# Subthreshold inverter pair: what the matching assumption does

**Claim under study.** For matched devices with slope factor $n$ and $v_t=kT/q$, the midpoint gain is $-(e^{V_{DD}/2v_t}-1)/n$, and a cross-coupled pair is bistable if and only if $V_{DD}>2v_t\ln(1+n)$.

**Assumption examined.** Matched means equal current prefactors of the n- and p-device. Here it is dropped; both inverters of the pair stay identical to each other.

## 1. Model and conventions

- Sources and bodies sit at the rails. There is no load current and no leakage besides the channel currents.
- Voltages in units of $v_t$: input $x$, output $y$, supply $w=V_{DD}/v_t$.
- Channel currents:

$$I_n=I_{n0}\,e^{x/n}\,(1-e^{-y}),\qquad I_p=I_{p0}\,e^{(w-x)/n}\,(1-e^{-(w-y)}).$$

- Skew: $r=I_{p0}/I_{n0}$, $\rho=\ln r$. If the skew comes from thresholds alone, with $I_0\propto e^{-|V_T|/(nv_t)}$, then $\rho=\Delta V_T/(nv_t)$, where $\Delta V_T=V_{Tn}-|V_{Tp}|$.

Setting $I_n=I_p$ gives the transfer curve, solved for the input:

$$x=\frac w2+\frac n2\left[\rho+\ln\frac{1-e^{-(w-y)}}{1-e^{-y}}\right].$$

With $h(z)=1/(e^z-1)$ its slope is

$$\frac{dx}{dy}=-\frac n2\,[h(y)+h(w-y)].$$

So $y=f(x)$ is decreasing, with values between $0$ and $w$.

**Bistable** means: a voltage sent repeatedly round the loop, $x\to f(f(x))$, can settle at unequal node voltages, in either order.

## 2. Where matching enters

**Gain: no entry.** $\rho$ is absent from $dx/dy$. Since $h''>0$, the bracket is smallest at $y=w/2$, so the gain magnitude peaks there, at $(e^{w/2}-1)/n$, for any skew.

**Operating point: here it enters.** The equal-voltage state of the pair is the crossing $f(c)=c$. For $\rho=0$ it lies at $c=w/2$, on the gain peak. Then:

- Peak gain magnitude $\le1$: an unequal state $y=f(x)$, $x=f(y)$ would need $|x-y|=|f(y)-f(x)|<|x-y|$. There is none.
- Peak gain magnitude $>1$: $f(f(x))-x$ has positive slope at $c$. A voltage just below $c$ therefore falls on each pass, stays above $0$, and settles below $c$. One just above $c$ settles above it.

Hence $w>w_0=2\ln(1+n)$. With skew, the curve shifts along the input axis by $n\rho/2$, the crossing leaves the peak, and the loop works with less than the peak gain.

## 3. First correction, general $n$

Find the supply at which the slope at the crossing is $-1$, for small $\rho$.

**Shift of the crossing.** Put $c=w/2+d$. Linearising the curve about $y=w/2$:

$$d=\frac{n\rho}2-n\,h(w/2)\,d.$$

At $w_0$, $n\,h(w_0/2)=1$, so $d=n\rho/4$.

**Slope condition.** $h(w/2+d)+h(w/2-d)=2/n$. With $w=w_0+\delta$, to second order in $\rho$:

$$h'\delta+h''d^2=0,\qquad h'=-h(1+h),\qquad h''=h(1+h)(1+2h),$$

all at $w_0/2$, where $h=1/n$. Thus

$$\delta=\left(1+\frac2n\right)d^2=\frac{n(n+2)}{16}\,\rho^2 .$$

For threshold skew, in volts:

$$\boxed{\;\delta V_{DD}=\frac{n+2}{16\,n}\,\frac{(\Delta V_T)^2}{v_t}\;}$$

The term linear in $\Delta V_T$ vanishes because the gain is stationary at its peak.

## 4. Closed form for $n=1$

This shows that the slope condition is the bistability limit for $n=1$, at any skew.

Let $a=e^x$, $b=e^y$, $A=e^w$. The two inverters require

$$a^2(b-1)=r\,b(A-b),\qquad b^2(a-1)=r\,a(A-a).$$

**Unequal states.** Let $s=a+b$, $p=ab$.

1. Subtract and divide by $a-b\neq0$: $\;p-s=r(s-A)$.
2. Add: $\;ps-s^2+2p=r(As-s^2+2p)$.
3. Eliminate $A$: $\;p\,(s+1-r)=s^2$.
4. With $q=s+1-r$, step 1 becomes

$$A=q+\frac{(1-r)^2}{r}\left(1-\frac1q\right),$$

which increases with $q>0$.

Real, unequal $a,b$ need $s^2>4p$, that is $q>4$. Conversely, $q>4$ gives $s,p>0$, hence positive $a,b$, and the inverter equations then place both between $1$ and $A$. So unequal states exist if and only if

$$A>4+\frac{3(1-r)^2}{4r}=4+3\sinh^2\frac\rho2 .$$

**They are reached.** At the crossing $a=b$, so $A=a+a(a-1)/r$, and the gain magnitude there is $2(a-1)/(1+r)$. It exceeds 1 for $a>(3+r)/2$, which is the same condition on $A$. The settling argument of section 2 then applies.

Therefore, for $n=1$,

$$V_{DD,\min}=v_t\ln\left(4+3\sinh^2\frac{\Delta V_T}{2v_t}\right)=v_t\left[2\ln2+\frac{3\rho^2}{16}-\frac{\rho^4}{512}+\dots\right].$$

The quadratic term agrees with section 3.

## 5. Size for ideal silicon devices at 300 K

With $n=1$ the formula contains only $T$ and $\Delta V_T$; no material constant of silicon enters.

- Thermal voltage: $v_t=$ 25.9 mV.
- Matched limit: $2v_t\ln2=$ 35.8 mV.

The skews $\Delta V_T$ in the table are assumed values, so the corrections are those of the model.

| $\Delta V_T$ (mV) | $\rho$ | quadratic correction (mV) | full correction (mV) | $V_{DD,\min}$ (mV) |
|---|---|---|---|---|
| 10 | 0.387 | 0.725 | 0.724 | 36.6 |
| 20 | 0.774 | 2.90 | 2.88 | 38.7 |
| 40 | 1.55 | 11.6 | 11.3 | 47.1 |

- At 20 mV skew the full correction is 8.04 percent of the matched limit.
- At 40 mV it is 31.4 percent, and the quadratic term overshoots the full correction by 3.05 percent.

**Large skew.** For $|\Delta V_T|\gg v_t$, $3\sinh^2(\rho/2)\to\tfrac34e^{|\rho|}$, so

$$V_{DD,\min}\to|\Delta V_T|-v_t\ln\tfrac43 .$$

The cost of skew starts quadratically and ends up linear: each further millivolt of threshold skew then costs one millivolt of supply.

The full minimum supply follows the quadratic approximation at small skew, then falls below it and approaches the straight large-skew limit from above. All three are plotted against $\Delta V_T$ for $n=1$ at 300 K.

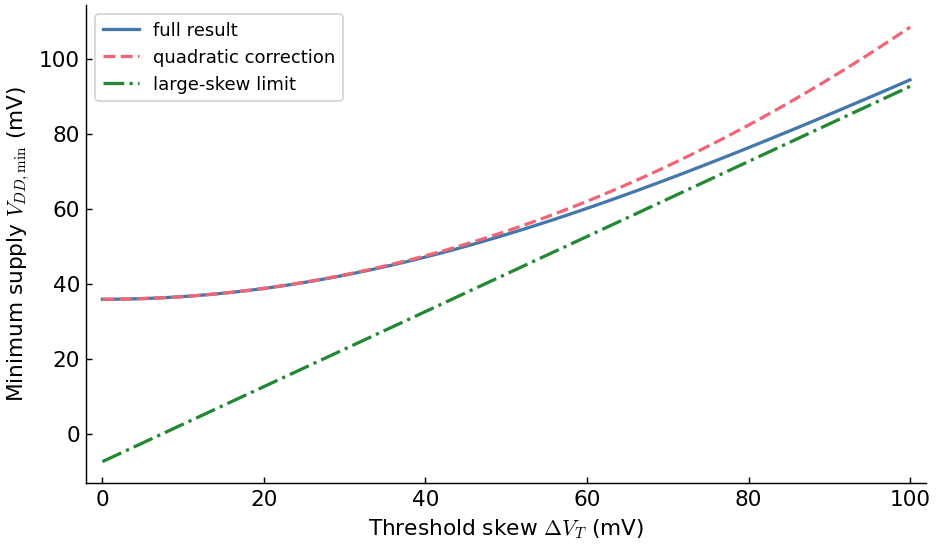

